# Thermal-stress limit of an edge-cooled dielectric window

## 1. Model and conventions

The window of a plasma source is a solid disc of radius $a$ and thickness $t$. It absorbs heat $q$ per unit face area and passes it to a coolant at its rim. For uniform $q$ the absorbed power is $P=\pi a^2q$.

Use cylindrical coordinates $r,\phi,z$ and write $x=r/a$. Tension is positive. The rim temperature is $T_a$, and the disc is unstrained at the uniform temperature $T_0$. Define $\theta=T-T_0$ and the centre-to-edge difference $\Delta T=T(0)-T_a$.

Premises:

- **P1, heat flow.** The state is steady. Fourier's law holds with constant conductivity $k$. All absorbed heat leaves through the rim.
- **P2, thin disc.** Temperature and stress are taken as uniform across the thickness, with plane stress: $\sigma_{zz}=\sigma_{rz}=\sigma_{\phi z}=0$.
- **P3, material.** The solid is homogeneous, isotropic and linearly elastic, and strains are small. Young's modulus $E$, Poisson's ratio $\nu$ and the linear expansion coefficient $\alpha>0$ are constants.
- **P4, free disc.** There is no body force, no load on the faces and no traction on the rim: $\sigma_r(a)=0$.
- **P5, symmetry.** All fields are axisymmetric and finite at the centre. The in-plane displacement $u(r)$ is radial.

By P5 there is no in-plane shear, so the principal stresses are $\sigma_r$, $\sigma_\phi$ and zero.

By P1 and P2 the heat current per unit length of a cut through the disc is $-kt\nabla T$. Its divergence equals the heat absorbed per unit area:

$$kt\,\nabla^2T=-q. \tag{1}$$

The strains are

$$\varepsilon_r=\frac{du}{dr},\qquad \varepsilon_\phi=\frac{u}{r}, \tag{2}$$

and Hooke's law with thermal expansion reads

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\phi}{E}+\alpha\theta,\qquad \varepsilon_\phi=\frac{\sigma_\phi-\nu\sigma_r}{E}+\alpha\theta. \tag{3}$$

**To be shown.** For uniform $q>0$,

$$\Delta T=\frac{qa^2}{4kt},\qquad \sigma_\phi(a)=\frac{E\alpha qa^2}{8kt}, \tag{4}$$

and $\sigma_\phi(a)$ is the largest tensile stress in the disc.

## 2. Route A: solve the field equations

Method: integrate for $T(r)$, insert it in the equation for $u(r)$, and differentiate $u$ to get the stresses.

### A1. Temperature

With axial symmetry, (1) becomes

$$\frac1r\frac{d}{dr}\left(r\frac{dT}{dr}\right)=-\frac{q}{kt}.$$

Two integrations give $T=-qr^2/(4kt)+A\ln r+B$. A finite centre temperature requires $A=0$, and $T(a)=T_a$ fixes $B$:

$$T(r)=T_a+\frac{q\,(a^2-r^2)}{4kt},\qquad \Delta T=\frac{qa^2}{4kt}. \tag{5}$$

This is the first half of (4). With $\theta_c=T(0)-T_0$, the profile is $\theta=\theta_c-\Delta T\,x^2$.

### A2. Equation for the displacement

Take an element between $r$ and $r+dr$ with opening angle $d\phi$. Its two curved sides give a net outward force $t\,d(r\sigma_r)\,d\phi$. The hoop forces on its two straight sides differ in direction by $d\phi$ and give an inward force $t\,\sigma_\phi\,dr\,d\phi$. Equilibrium requires

$$\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\phi}{r}=0. \tag{6}$$

Solve (3) for the stresses and insert (2). A prime denotes $d/dr$:

$$\sigma_r=\frac{E}{1-\nu^2}\left[u'+\nu\frac ur-(1+\nu)\alpha\theta\right],\qquad \sigma_\phi=\frac{E}{1-\nu^2}\left[\frac ur+\nu u'-(1+\nu)\alpha\theta\right]. \tag{7}$$

Put (7) into (6) and drop the common prefactor:

$$u''+\nu\left(\frac{u'}{r}-\frac{u}{r^2}\right)-(1+\nu)\alpha\theta'+(1-\nu)\left(\frac{u'}{r}-\frac{u}{r^2}\right)=0.$$

The two brackets combine, leaving

$$\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=(1+\nu)\alpha\theta'=-\frac{2(1+\nu)\alpha\,\Delta T}{a^2}\,r. \tag{8}$$

### A3. Solution

The operator on the left of (8) annihilates $r$ and $1/r$, and turns $r^3$ into $8r$. Hence

$$u=C_1r+\frac{C_2}{r}-\frac{(1+\nu)\alpha\,\Delta T}{4a^2}\,r^3.$$

A finite displacement at the centre requires $C_2=0$. Insert $u$ and $\theta$ in (7):

$$\sigma_r=\frac{E}{1-\nu}\left[C_1-\alpha\theta_c+\left(1-\frac{3+\nu}{4}\right)\alpha\,\Delta T\,x^2\right],$$

$$\sigma_\phi=\frac{E}{1-\nu}\left[C_1-\alpha\theta_c+\left(1-\frac{1+3\nu}{4}\right)\alpha\,\Delta T\,x^2\right].$$

The round brackets equal $(1-\nu)/4$ and $3(1-\nu)/4$. With the constant $s=E(C_1-\alpha\theta_c)/(1-\nu)$,

$$\sigma_r=s+\tfrac14E\alpha\,\Delta T\,x^2,\qquad \sigma_\phi=s+\tfrac34E\alpha\,\Delta T\,x^2.$$

The free rim, $\sigma_r=0$ at $x=1$, gives $s=-E\alpha\,\Delta T/4$. Therefore

$$\sigma_r=-\frac{E\alpha\,\Delta T}{4}\,(1-x^2),\qquad \sigma_\phi=\frac{E\alpha\,\Delta T}{4}\,(3x^2-1). \tag{9}$$

### A4. Largest tension

From (9):

- The radial stress is compressive for all $r<a$.
- The centre is in equal biaxial compression, $\sigma_r=\sigma_\phi=-E\alpha\,\Delta T/4$.
- The hoop stress rises monotonically with $r$ and changes sign at $r=a/\sqrt3$.

The largest tension is therefore the hoop stress at the rim:

$$\sigma_\phi(a)=\frac{E\alpha\,\Delta T}{2}=\frac{E\alpha qa^2}{8kt}.$$

This is the second half of (4).

## 3. Route B: integral identities

Method: obtain averages from Green's identity and from virtual work, then convert them to boundary values. This route starts again from (1)–(3) and takes no result from Route A.

Let the load be any bounded axisymmetric $q(r)\ge0$. Let $D_b$ be the concentric disc of radius $b\le a$, and define the area mean

$$\langle f\rangle_b=\frac{1}{\pi b^2}\int_{D_b}f\,dA.$$

### B1. Two temperature differences

For a weight function $w$ and outward normal $n$, Green's second identity is

$$\int_{D_b}\left(w\nabla^2T-T\nabla^2w\right)dA=\oint\left(w\,\partial_nT-T\,\partial_nw\right)d\ell.$$

Equation (1) supplies $\nabla^2T$. A weight that vanishes on the boundary removes the term in $\partial_nT$.

*First weight.* Take $b=a$ and $w=\ln(a/r)$. Then $\nabla^2w=-2\pi\delta(\mathbf r)$, with $\delta$ the two-dimensional delta function, and $\partial_nw=-1/a$ on the rim. The identity becomes

$$-\frac{1}{kt}\int_{D_a}q\ln\frac ar\,dA+2\pi T(0)=2\pi T_a,$$

so that

$$\Delta T=\frac{1}{2\pi kt}\int_{D_a}q\ln\frac ar\,dA. \tag{10}$$

Since $\int_0^1x\ln(1/x)\,dx=1/4$, the integral for uniform $q$ is $\pi a^2q/2$. Hence $\Delta T=qa^2/(4kt)$, the first half of (4).

*Second weight.* Take $w=b^2-r^2$ on $D_b$. Then $\nabla^2w=-4$, and $\partial_nw=-2b$ on the boundary:

$$-\frac{1}{kt}\int_{D_b}q\,(b^2-r^2)\,dA+4\pi b^2\langle T\rangle_b=4\pi b^2\,T(b).$$

The mean temperature thus exceeds the boundary temperature by

$$\langle T\rangle_b-T(b)=\frac{1}{4\pi kt}\int_{D_b}q\left(1-\frac{r^2}{b^2}\right)dA. \tag{11}$$

### B2. Mean stress from virtual work

For a body in equilibrium, internal and external virtual work agree for every compatible virtual displacement. Choose a uniform dilatation of $D_b$: radial displacement $\eta r$, with $\eta$ a small constant. Both virtual strains then equal $\eta$.

The external load on $D_b$ is the traction $\sigma_r(b)$. It acts on the area $2\pi bt$ and moves through $\eta b$:

$$\eta\,t\int_{D_b}(\sigma_r+\sigma_\phi)\,dA=2\pi bt\,\sigma_r(b)\,\eta b.$$

Therefore

$$\langle\sigma_r+\sigma_\phi\rangle_b=2\sigma_r(b). \tag{12}$$

For the whole free disc, the mean of $\sigma_r+\sigma_\phi$ vanishes.

### B3. Change of area

The sum $\varepsilon_r+\varepsilon_\phi$ is the divergence of the displacement. By the divergence theorem its integral over $D_b$ is $2\pi b\,u(b)$, so its mean is $2u(b)/b$. Adding the two equations (3) gives

$$\varepsilon_r+\varepsilon_\phi=\frac{1-\nu}{E}\,(\sigma_r+\sigma_\phi)+2\alpha\theta.$$

Average this over $D_b$ and use (12):

$$\frac{u(b)}{b}=\frac{1-\nu}{E}\,\sigma_r(b)+\alpha\langle\theta\rangle_b. \tag{13}$$

At a free rim $u(a)=\alpha a\langle\theta\rangle_a$. The mean temperature sets the radius of the disc.

### B4. Hoop stress

The second of equations (3), taken at $r=b$, gives another expression for the same hoop strain:

$$\frac{u(b)}{b}=\frac{\sigma_\phi(b)-\nu\sigma_r(b)}{E}+\alpha\theta(b).$$

Equate it to (13). The terms in $\nu$ cancel, and so does $T_0$. With (11),

$$\sigma_\phi(b)-\sigma_r(b)=E\alpha\left[\langle T\rangle_b-T(b)\right]=\frac{E\alpha}{4\pi kt}\int_{D_b}q\left(1-\frac{r^2}{b^2}\right)dA\equiv G(b). \tag{14}$$

At $b=a$ the radial stress vanishes, so $\sigma_\phi(a)=G(a)$. The rim is colder than the mean and is stretched beyond its own thermal expansion, which makes the stress tensile.

For uniform $q$ the integral in (14) is $\pi b^2q/2$. Then $G(b)=E\alpha qb^2/(8kt)$, and

$$\sigma_\phi(a)=\frac{E\alpha qa^2}{8kt}.$$

This is the second half of (4).

### B5. Largest tension

For $q\ge0$ the integrand in (14) is non-negative. Raising $b$ enlarges both the domain and the factor $1-r^2/b^2$. Hence $0\le G(b)\le G(a)$.

Write (12) as $\int_0^b(\sigma_r+\sigma_\phi)\,r\,dr=b^2\sigma_r(b)$ and differentiate with respect to $b$:

$$b\,\frac{d\sigma_r}{db}=\sigma_\phi-\sigma_r=G(b)\ge0.$$

So $\sigma_r$ is non-decreasing outward and reaches zero at the rim, which means $\sigma_r\le0$ throughout. It follows that

$$\sigma_\phi(b)=\sigma_r(b)+G(b)\le G(a)=\sigma_\phi(a).$$

No principal stress exceeds the rim hoop stress, for any load of the class admitted here.

For uniform $q$, integration inward from the rim gives

$$\sigma_r(b)=-\int_b^a\frac{G(r)}{r}\,dr=-\frac{E\alpha q\,(a^2-b^2)}{16kt},$$

which agrees with (9). The two routes give the same stress field.

## 4. The bound on the flux

One more premise turns the stress into a limit.

- **P6, strength.** The disc fails when its largest principal stress reaches a tensile strength $\sigma_f$. With a safety factor $S\ge1$, the allowed stress is $\sigma_*=\sigma_f/S$.

Requiring $\sigma_\phi(a)\le\sigma_*$ in (4) gives three equivalent limits for a uniform load:

$$\boxed{\,q_{\max}=\frac{8kt\,\sigma_*}{E\alpha a^2}\,},\qquad P_{\max}=\frac{8\pi kt\,\sigma_*}{E\alpha},\qquad \Delta T_{\max}=\frac{2\sigma_*}{E\alpha}. \tag{15}$$

Consequences:

- The material enters the flux limit through the group $k\sigma_f/(E\alpha)$. Poisson's ratio is absent.
- The power limit is proportional to $t$ and independent of $a$. Doubling the radius quarters the allowed flux.
- The allowed temperature difference is independent of the dimensions and of $k$.
- $T_a$ is absent. With constant material parameters, a colder coolant leaves the limit unchanged.

### Model window for an O₂ source

Represent the aluminium nitride window of a high-power O₂ source by a model ceramic. Its assumed parameters are $k$ = 150 W/(m K), $E$ = 300 GPa, $\alpha$ = 5 × 10⁻⁶ K⁻¹, $\nu$ = 0.25 and $\sigma_f$ = 300 MPa. The results below are the model's and are not data for aluminium nitride.

Take $a$ = 150 mm, $t$ = 10 mm, a uniform absorbed flux of 2.4 W/cm² and $S$ = 3, so that $\sigma_*$ = 100 MPa.

| Quantity | Equation | Value |
|---|---|---|
| Absorbed power | $P=\pi a^2q$ | 1.70 kW |
| Centre-to-edge difference | (4) | 90 K |
| Stress at the centre | (9) | −33.8 MPa |
| Hoop stress at the rim | (4) | 67.5 MPa |
| Allowed flux | (15) | 3.56 W/cm² |
| Allowed power | (15) | 2.51 kW |
| Allowed difference | (15) | 133 K |

The window is within the limit, at a fraction 0.675 of the allowed flux. An absorbed power of 3 kW would exceed the limit. By (15) it requires $t\ge E\alpha P/(8\pi k\sigma_*)$ = 11.9 mm.

The plot below shows the stresses (9) across the model window, with $a$ = 150 mm, $t$ = 10 mm and a uniform flux of 2.4 W/cm². Both start from −33.8 MPa at the centre, and the radial stress stays compressive until it vanishes at the free rim. The hoop stress turns tensile at $r=a/\sqrt3$ and peaks at the rim at 67.5 MPa, below the allowed stress $\sigma_*$ = 100 MPa.

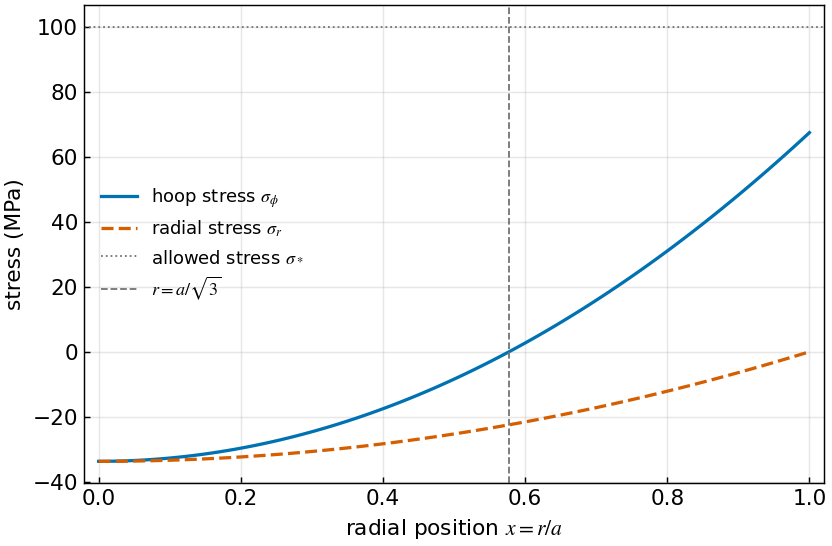

## 5. What each route assumes

Both routes rest on P1–P5, and the bound adds P6. Their agreement therefore checks the calculation and leaves these premises untested.

### Route A

- **Pointwise equations.** $T$ and $u$ are twice differentiable, so that (1) and (8) hold at each radius.
- **Constant coefficients.** $k$, $E$, $\nu$ and $\alpha$ are taken outside derivatives.
- **Solid centre.** Finiteness at $r=0$ removes the solutions $\ln r$ and $1/r$.
- **Uniform load from the start.** It makes $T$ quadratic and $u$ cubic. The place of largest tension is then read from the explicit field (9).
- **Free rim at the end.** It fixes the single constant $s$.

### Route B

- **Integral theorems.** $T$, its gradient, $u$ and $\sigma_r$ are continuous. The load may have steps.
- **Constant coefficients.** $k$, $E$, $\nu$ and $\alpha$ are taken outside integrals.
- **Solid centre.** $D_b$ has no hole or crack, so each identity has a single boundary term.
- **Symmetry.** It turns each boundary integral into a value at $r=b$.
- **Sign of the load.** $q\ge0$ is used in B5 to place the largest tension at the rim.
- **Uniform load at the end.** It serves to evaluate the integrals in (10) and (14).

### The premise of uniform load

Route B shows what uniformity contributes. Define the power-weighted mean square radius $r_q^2=P^{-1}\int_{D_a}q\,r^2\,dA$, where now $P=\int_{D_a}q\,dA$. Equation (14) at the free rim becomes

$$\sigma_\phi(a)=\frac{E\alpha P}{4\pi kt}\left(1-\frac{r_q^2}{a^2}\right). \tag{16}$$

For the model window at the same power, with mean flux $\bar q=P/(\pi a^2)$, equations (10) and (16) give:

| Load | $q/\bar q$ | $r_q^2/a^2$ | $\Delta T$ (K) | $\sigma_\phi(a)$ (MPa) |
|---|---|---|---|---|
| Uniform | $1$ | $1/2$ | 90 | 67.5 |
| Centre-peaked | $2(1-x^2)$ | $1/3$ | 135 | 90 |
| Ring-shaped | $6x^2(1-x^2)$ | $1/2$ | 75 | 67.5 |
| Edge-peaked | $2x^2$ | $2/3$ | 45 | 45 |

The uniform and ring-shaped loads give equal rim stress at different $\Delta T$. The relation $\sigma_\phi(a)=E\alpha\,\Delta T/2$ thus depends on the load profile.

Since $r_q^2\ge0$, the stress (16) is at most twice the uniform-load value. The condition $P\le P_{\max}/2$ therefore satisfies P6 for every non-negative axisymmetric load. For the model this power is 1.26 kW.

### The premise of a free rim

Let a mount press on the rim, so that $\sigma_r(a)=-p$. Equations (13) and (14) were derived without the rim condition. For uniform load, (14) gives

$$\sigma_\phi(a)=\frac{E\alpha qa^2}{8kt}-p.$$

For a rigid mount, $u(a)=0$, and (13) gives $p=E\alpha\langle\theta\rangle_a/(1-\nu)$. If also $T_a=T_0$, then $\langle\theta\rangle_a=\Delta T/2$ by (11), and

$$\sigma_\phi(a)=-\frac{\nu}{1-\nu}\,\frac{E\alpha\,\Delta T}{2}.$$

For the model this is −22.5 MPa, a compression. The sign of the rim stress thus depends on the mounting.

P4 also sets the pressure difference across the window to zero. The equations of elasticity are linear, so the stress from a pressure load adds to (9), and P6 then applies to the sum.

### The premise of uniform temperature across the thickness

Let the uniform flux enter through the face $z=t$, with the face $z=0$ insulated. Let the rim draw heat evenly over its height. With $T(r)$ from (5), consider

$$T_3(r,z)=T(r)+\frac{q}{2kt}\left(z^2-\frac{t^2}{3}\right).$$

The radial and axial parts of its Laplacian are $-q/(kt)$ and $+q/(kt)$, so it satisfies Laplace's equation. It also gives $k\,\partial_zT_3=q$ at $z=t$, zero flux at $z=0$, and a rim flux independent of $z$.

The thickness average of $T_3$ is $T(r)$, the temperature used in both routes. The difference between the faces, which P2 sets to zero, is

$$T_3(r,t)-T_3(r,0)=\frac{qt}{2k}=2\left(\frac ta\right)^2\Delta T.$$

It is small compared with $\Delta T$ when $t\ll a$. For the model window it is 0.800 K, against a centre-to-edge difference of 90 K.